# One electron through a brief coupling to a photon

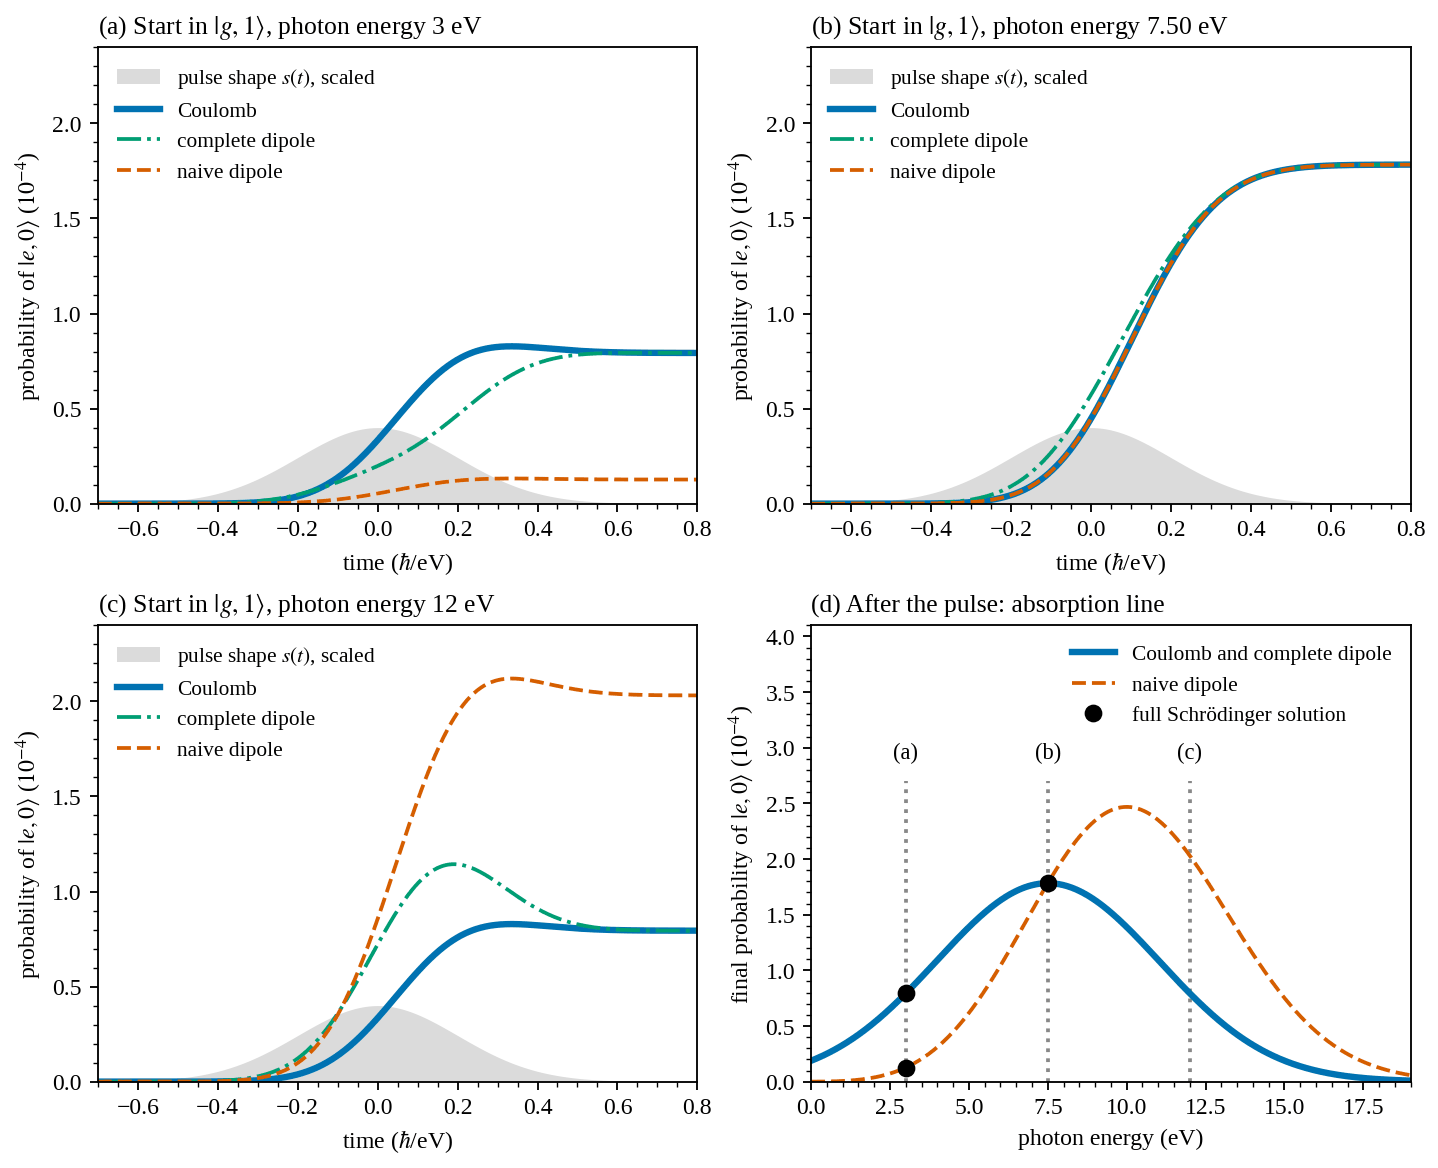

An electron sits in the ground state $g$ of a one-dimensional anharmonic well, next to a cavity mode holding one photon of energy $\omega$ (with $\hbar=1$). Their coupling follows the grey pulse $s(t)$, of width 0.13 fs. The curves show, to first order in the coupling, the probability that the electron has reached its excited state $e$ and the photon is gone. The black dots come from solving the full Schrödinger equation. The parameters are model values and do not describe an ordinary cavity.

The Coulomb and complete dipole curves describe one model in two gauges, related by $U=e^{isxA}$, where $x$ is the electron's position and $A$ the mode's vector potential. The naive dipole curve comes from inserting $s(t)$ by hand into the dipole Hamiltonian. This omits the term $-\dot s\,xA$, which appears because $U$ depends on time.

## 1. The electron needs the same energy in (a) and (c). Who settles the account?

Follow the blue curves: they are practically the same in the two panels, although one photon carries 3 eV and the other 12 eV. The solid line in (d) peaks at the electron's gap, $\omega_{eg}\approx7.5$ eV. The photon in (a) is therefore 4.5 eV short, and the one in (c) brings 4.5 eV too much.

Whatever switches the coupling makes up the difference. It supplies 4.5 eV per absorption in (a) and takes up 4.5 eV in (c). A short pulse contains frequencies that permit both. Since $s(t)$ is real, its spectrum has equal magnitude at positive and negative detuning, so paying in and taking out are equally likely at first order.

## 2. Can the error of the naive model reveal the electron's gap?

Yes, from the right-hand edge of (c) alone. In the Coulomb gauge the electron is driven through its momentum, whose matrix element is proportional to $\omega_{eg}x_{eg}$. In the naive dipole model it is driven through $x$ by the photon's electric field, which is proportional to $\omega$. The pulse spectrum is common to both, so after the pulse

$$\frac{P_{\rm naive}}{P_{\rm Coulomb}}=\left(\frac{\omega}{\omega_{eg}}\right)^2 .$$

Divide the dashed plateau by the solid one and take the square root: the result is about 1.6. Then $\omega_{eg}\approx12/1.6=7.5$ eV, in agreement with the solid peak in (d).

The omitted term has a simple role. Integrated over the whole pulse, it adds $\omega_{eg}-\omega$ to the naive factor $\omega$, restoring $\omega_{eg}$. This is exactly the energy that the switching had to supply in question 1. In (c) it is negative: the field created by the switching works against the photon's own field, and without it the electron is excited too often.

## 3. If only panel (d) survived, could you tell how long the electron was coupled?

Assume a Gaussian pulse, $s=e^{-t^2/2\tau^2}$. The solid line is then proportional to $e^{-(\omega-\omega_{eg})^2\tau^2}$, and the dashed line is the same Gaussian multiplied by $\omega^2$. Setting the derivative of the dashed line to zero gives its peak position $\omega_p$:

$$\omega_p(\omega_p-\omega_{eg})=\frac{1}{\tau^2}.$$

Read $\omega_p$ from the axis and multiply it by the distance between the two maxima. The product is about 25 eV², so $\tau\approx0.2\ \hbar/$eV. The grey shape in the other panels confirms this: at $t=\pm0.2$ it has dropped to about 60% of its height, as a Gaussian should at one $\tau$.

The relation also says what a longer pulse would do. For $\tau=1\ \hbar/$eV, the naive peak would lie only about 0.13 eV above the gap. The line position would look nearly right, while the ratio from question 2, at any fixed photon energy, would not have improved at first order.

## 4. In (b), which curve agrees with the blue one while the electron is still coupled?

The dashed curve lies on the blue one throughout, while the teal curve rises above both in mid-pulse. Yet teal and blue describe the same physical state.

During the pulse, the label $|e,0\rangle$ means different things in the two gauges. To first order, $U$ adds $i\,s\,x_{eg}A_0$ to the Coulomb amplitude, where $A_0$ is the strength of the vector potential. On resonance this addition is 90° out of phase with the amplitude already built up, so the probabilities simply add:

$$P_{\rm complete}=P_{\rm Coulomb}+(s\,x_{eg}A_0)^2 .$$

The vertical distance between teal and blue at $t=0$, where $s=1$, therefore measures the electron's transition dipole length. It is roughly $0.13\times10^{-4}$, whose square root is 0.0036. With $A_0=0.005$ Å⁻¹, this gives $|x_{eg}|\approx0.7$ Å.

This turns the meaning of the overlap around. A dipole-gauge calculation of the same model has to follow the teal curve. By lying on the blue one, the naive curve shows that its electron is in a different state during the pulse. The difference disappears from the final probability because the omitted term contributes in proportion to $\int\dot s\,dt$ on resonance, and this is zero once the pulse is over. A test that compares only final populations at resonance would pass the naive model.